# Range of the long-wave formula for an on-site energy

In a flat honeycomb layer with one $p_z$ orbital per atom, moving a neighbour by $\mathbf u$ changes the on-site energy by $\eta\,\hat{\mathbf e}\cdot\mathbf u$ to first order. Here $\hat{\mathbf e}$ points to that neighbour, and $\eta$ is a constant computed for a model potential with the orbitals held fixed. Only the three nearest neighbours are counted.

Place the atom at a node of an in-plane sine wave with wavenumber $q$ and amplitude $U$. Let $\beta$ be the angle between displacement and wavevector, $\theta_j$ the bond angles measured from the wavevector, and $d=1.443$ Å the bond length. Then

$$\frac{\delta V}{U}=\eta\sum_{j=1}^{3}\cos(\theta_j-\beta)\,\sin(qd\cos\theta_j).$$

Expand the sine. Since the bonds are 120° apart, the linear term gives the long-wave formula,

$$\frac{\delta V}{U}\approx\tfrac32\,\eta\,qd\cos\beta .$$

The cubic term needs $\cos^3\theta_j=\tfrac14(3\cos\theta_j+\cos3\theta_j)$. All three bonds share the same $\cos3\theta_j$, and $\sum_j\cos(\theta_j-\beta)=0$, so that part drops out. What remains is again proportional to $\cos\beta$:

$$\frac{\text{change}}{\text{long-wave formula}}\approx1-\frac{(qd)^2}{8}.$$

Neither angle survives. The error reaches 10 % at $qd=\sqrt{0.8}$, or $q\approx0.62$ Å⁻¹.

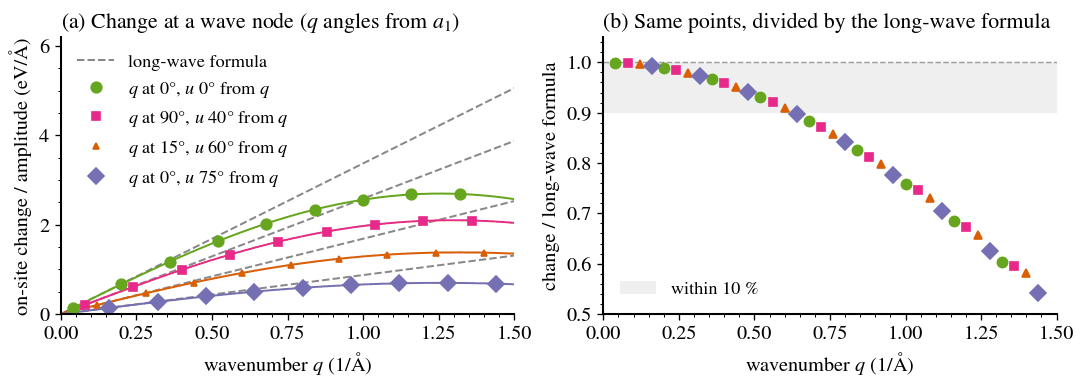

The four waves in panel (a) have very different slopes, yet in panel (b) their points follow one another down a common curve. Find where they leave the shaded band: the crossing lies between an orange triangle and a blue diamond, and tests the predicted limit.

At $q=1$ Å⁻¹ the quadratic estimate is 0.74. Compare the green circle there: its offset is the work of the next term, which also depends on direction. Near the right edge this shows as uneven steps between successive symbols.

For waves like these, the simple formula is therefore good to 10 % up to $q\approx0.6$ Å⁻¹, that is, for wavelengths above about 10 Å, or seven bond lengths. The exception is a displacement very nearly perpendicular to a wavevector that lies neither along a bond nor at right angles to one: there the formula tends to zero, but the next term does not.